# Constant-capacitance DLTS when traps rival the doping

In constant-capacitance deep-level transient spectroscopy, a feedback loop adjusts the reverse voltage so that the depletion width stays fixed while traps empty. The voltage is then the signal. This problem derives its time dependence for a trap density comparable with the doping.

## Problem

A metal contact at $x=0$ lies on n-type silicon that has been heavily irradiated and contains many vacancy-oxygen pairs. Depth $x$ increases into the silicon, $q>0$ is the elementary charge, and a reverse voltage $V_R$ counts as positive.

The model rests on these premises:

- The pairs have uniform density $N_t$ and are modelled as acceptor-type electron traps: neutral when empty, with charge $-q$ when filled.
- All other fixed charge amounts to a uniform net donor density $N_d>N_t$.
- Mobile charge is left out for $0<x<W$, and the silicon is neutral beyond the depletion edge $W$.
- In the neutral silicon the Fermi level lies $\Delta$ above the trap level. It is taken as flat up to the depth $x_2$ where the two levels cross. Traps deeper than $x_2$ stay filled.
- Traps at $x<x_2$ emit electrons at a uniform, constant rate $e_n$ and capture none.

A filling pulse fills all traps deeper than $x_1$; those at $x<x_1$ are empty and remain so. At $t=0$ the loop has restored the width $W$, before any emission.

| Quantity | Value | Status |
|---|---|---|
| net donor density $N_d$ | 10¹⁵ cm$^{-3}$ | assumed |
| trap density $N_t$ | 6 × 10¹⁴ cm$^{-3}$ | assumed |
| level separation $\Delta$ | 90 meV | assumed |
| emission rate $e_n$ | 50 s$^{-1}$ | assumed |
| built-in voltage $V_{bi}$ | 0.7 V | assumed |
| depletion width $W$ | 3000 nm | given |
| inner filling limit $x_1$ | 1000 nm | given |
| sampling interval $\tau$ | 0.01 s | given |
| relative permittivity $\varepsilon_r$ | 11.7 | compiled value at 300 K, Ioffe Institute; used as the model's constant |

1. Derive $V_R(t)$ at fixed $W$.
2. Calculate $x_2$, the transient's amplitude and the voltage at $t=0$, $\tau$, $2\tau$ and at late times.
3. Find the error in $N_t$ if $x_2$ is replaced by $W$.
4. Suppose that the voltage is held at $V_R(0)$ instead. What fraction of the capacitance transient remains when half of the electrons in a continuously emitting layer have left? What rate would an exponential reading give?

## Solution

### 1. The voltage transient

**From charge to voltage.** Let $\varepsilon=\varepsilon_r\varepsilon_0$. The field vanishes at $W$, so integrating Poisson's equation twice gives the band bending, expressed as a voltage:

$$V_R+V_{bi}=\frac{1}{\varepsilon}\int_0^W dx\int_x^W\rho(x')\,dx'=\frac{1}{\varepsilon}\int_0^W x\,\rho(x)\,dx .$$

The last step exchanges the order of integration. Charge counts in proportion to its depth.

**The outer limit $x_2$.** Between $x_2$ and $W$ the traps are filled and the charge density is $q(N_d-N_t)$. With $\lambda=W-x_2$, the bands rise by $q^2(N_d-N_t)\lambda^2/(2\varepsilon)$ from $W$ to $x_2$. This rise equals $\Delta$ at the crossing, hence

$$\lambda=\sqrt{\frac{2\varepsilon\Delta}{q^2(N_d-N_t)}} .$$

Nothing in $\lambda$ depends on time. Fixed $W$ therefore means fixed $x_2$.

**Why fixed capacitance means fixed width.** Let the test signal be too fast for the traps to follow. A shift $dW$ then changes the charge per area by $q(N_d-N_t)\,dW$ and the voltage by $q(N_d-N_t)W\,dW/\varepsilon$. Their ratio is the capacitance per area, $C/A=\varepsilon/W$, whatever the trap occupation at $x<x_2$.

**Emission.** For $x_1<x<x_2$ the filled density obeys $dn_t/dt=-e_nn_t$ with $n_t(0)=N_t$, so $n_t=N_te^{-e_nt}$. The charge density is

$$\rho=\begin{cases}qN_d, & 0<x<x_1\\ q(N_d-N_te^{-e_nt}), & x_1<x<x_2\\ q(N_d-N_t), & x_2<x<W.\end{cases}$$

Inserting it into the depth-weighted integral yields

$$V_R(t)=V_\infty-\Delta V\,e^{-e_nt},\qquad \Delta V=\frac{qN_t(x_2^2-x_1^2)}{2\varepsilon},$$

$$V_\infty=\frac{q}{2\varepsilon}\left[N_dW^2-N_t(W^2-x_2^2)\right]-V_{bi}.$$

The reverse voltage rises towards $V_\infty$. No expansion in $N_t/N_d$ was made: under the stated premises the transient is a single exponential for every $N_t<N_d$ that leaves $x_2>x_1$. At fixed $x_1$ and $x_2$, its amplitude is linear in $N_t$.

### 2. Numbers

The common factor is $q/(2\varepsilon)$ = 0.773 V nm. The edge layer has

$\lambda^2$ = (0.0900 V) / [(0.773 V nm) × (4.00 × 10⁻⁷ nm$^{-3}$)] = 2.91 × 10⁵ nm$^2$.

Thus $\lambda$ = 539 nm and $x_2=W-\lambda$ = 2461 nm. The amplitude follows:

$\Delta V$ = (0.773 V nm) × (6.00 × 10⁻⁷ nm$^{-3}$) × (5.05 × 10⁶ nm$^2$) = 2.35 V.

The final voltage is $V_\infty$ = 4.89 V, and the transient reads:

| Time | $e^{-e_nt}$ | $V_R$ |
|---|---|---|
| 0 | 1 | 2.548 V |
| 0.01 s | 0.607 | 3.471 V |
| 0.0200 s | 0.368 | 4.030 V |
| late limit | 0 | 4.893 V |

Three equally spaced readings give the rate without $V_\infty$, because successive voltage steps shrink by $e^{-e_n\tau}$:

$$e_n=\frac{1}{\tau}\ln\frac{V_R(\tau)-V_R(0)}{V_R(2\tau)-V_R(\tau)} .$$

The unrounded voltages return 50 s$^{-1}$, the rate put in.

### 3. The cost of ignoring the edge layer

The trap density follows from the amplitude as $N_t=2\varepsilon\Delta V/[q(x_2^2-x_1^2)]$. Writing $W$ for $x_2$ multiplies the result by

$$\frac{x_2^2-x_1^2}{W^2-x_1^2},$$

which is 0.632 here. The inferred density would be 3.79 × 10¹⁴ cm$^{-3}$ instead of 6 × 10¹⁴ cm$^{-3}$. The exponential shape does not reveal this error, since $x_2$ enters the amplitude and the final voltage but not the rate.

### 4. The same traps at fixed voltage

Now the width $w(t)$ moves, starting from $w(0)=W$. Add the premise that traps deeper than $w-\lambda$ refill quickly compared with $1/e_n$. The edge layer keeps its charge density and hence its thickness $\lambda$.

Let $r=e^{-e_nt}$ be the filled fraction between $x_1$ and $w-\lambda$. Equating the band bending at time $t$ to its initial value gives

$$(N_d-N_t)(w^2-W^2)+N_t(1-r)\left[(w-\lambda)^2-x_1^2\right]=0 .$$

With $a=N_t(1-r)$ and $b=N_d-N_t$, the positive root is

$$w=\frac{a\lambda+\sqrt{a^2\lambda^2+(a+b)\left[bW^2+a(x_1^2-\lambda^2)\right]}}{a+b}.$$

Half of the electrons in a continuously emitting layer have left at $t_h=\ln2/e_n$ = 0.0139 s, where $r=1/2$. The widths are $w(t_h)$ = 2576 nm and, for $r=0$, $w_\infty$ = 2356 nm. Since $C\propto1/w$, the remaining fraction of the capacitance transient is

$$f=\frac{1/w_\infty-1/w(t_h)}{1/w_\infty-1/W},$$

or 0.399. The fixed-width voltage transient has the fraction 1/2 left at this time.

Reading $f$ as $e^{-e_{app}t_h}$ gives an apparent rate $e_{app}=-\ln f/t_h$ = 66.3 s$^{-1}$, above the true 50 s$^{-1}$. The emission law is the same in both cases; the moving depletion edge distorts the capacitance signal.

The trap density $N_t$ is varied in the plot of the inferred emission rate, while $N_d$, $\Delta$, $e_n$, $W$ and $x_1$ keep their tabulated values and the held voltage is $V_R(0)$ for each $N_t$. The fixed-voltage reading $e_{app}$ approaches the true rate for dilute traps and climbs ever more steeply as $N_t$ nears $N_d$. The fixed-width reading stays at 50 s$^{-1}$ throughout.

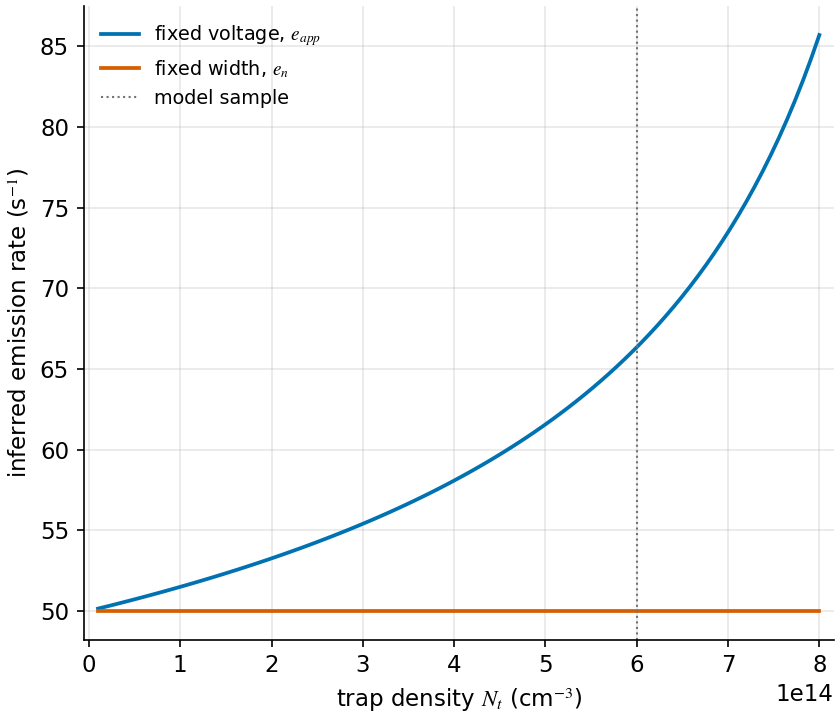

## Result

For the model sample, fixed width gives

$V_R(t)$ = 4.89 V − (2.35 V) $e^{-e_nt}$, with $e_n$ = 50 s$^{-1}$,

although the traps amount to 60 % of the net donor density.